# Estimating a hold time from heating ramps

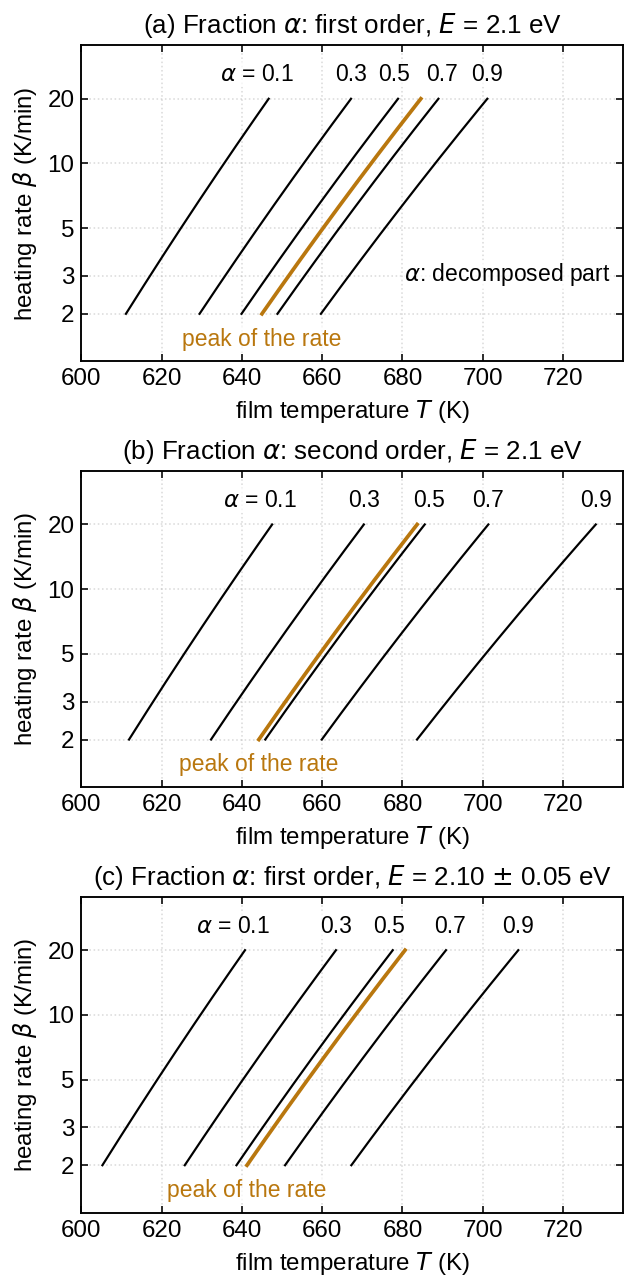

The lines are computed for a model porogen, the organic part of an insulating film that heat removes to leave pores. Its energies and prefactor are round model values. The notes estimate something with no axis here: how long the film must be held at constant temperature to lose 99% of its porogen.

**Panel (a), height 10 K/min, between the lines 0.5 and 0.7.** The gap is close to 10 K, so the film crosses it in about 1 min. Meanwhile the remaining fraction falls from 0.5 to 0.3. For a first-order reaction, the mean rate constant is therefore

$$k\approx\frac{\ln(0.5/0.3)}{1\ \text{min}}\approx0.51\ \text{min}^{-1}.$$

**Panel (a), orange line at the same height.** It runs inside that gap. Read its temperature: this is where your $k$ applies. Hold the film there, and 99% removal takes $\ln(100)/k\approx9$ min.

**Panel (b), orange line at 10 K/min.** Compare its temperature with the one you just read. The rate constant follows the same law as in (a), but the rate now scales with the square of the remaining fraction. The inverse of that fraction grows by $kt$ in a time $t$, and must climb from 1 to 100. The hold becomes $99/k\approx194$ min, over three hours, for a peak in almost the same place.

**Panel (b), between the lines 0.7 and 0.9.** Here the long finish is already visible. Set this gap against its partner in (a): the last porogen reacts ever more reluctantly as it thins out.

**Panel (c), the outermost black lines.** Relative to (a), the 0.1 line has moved left and the 0.9 line right. Sites with low activation energy empty early; those with high energy hold out. At a constant 400 °C, the model needs 21 min for 99% removal, against 8.1 min for the single energy, although its orange line lies at lower temperatures than in (a).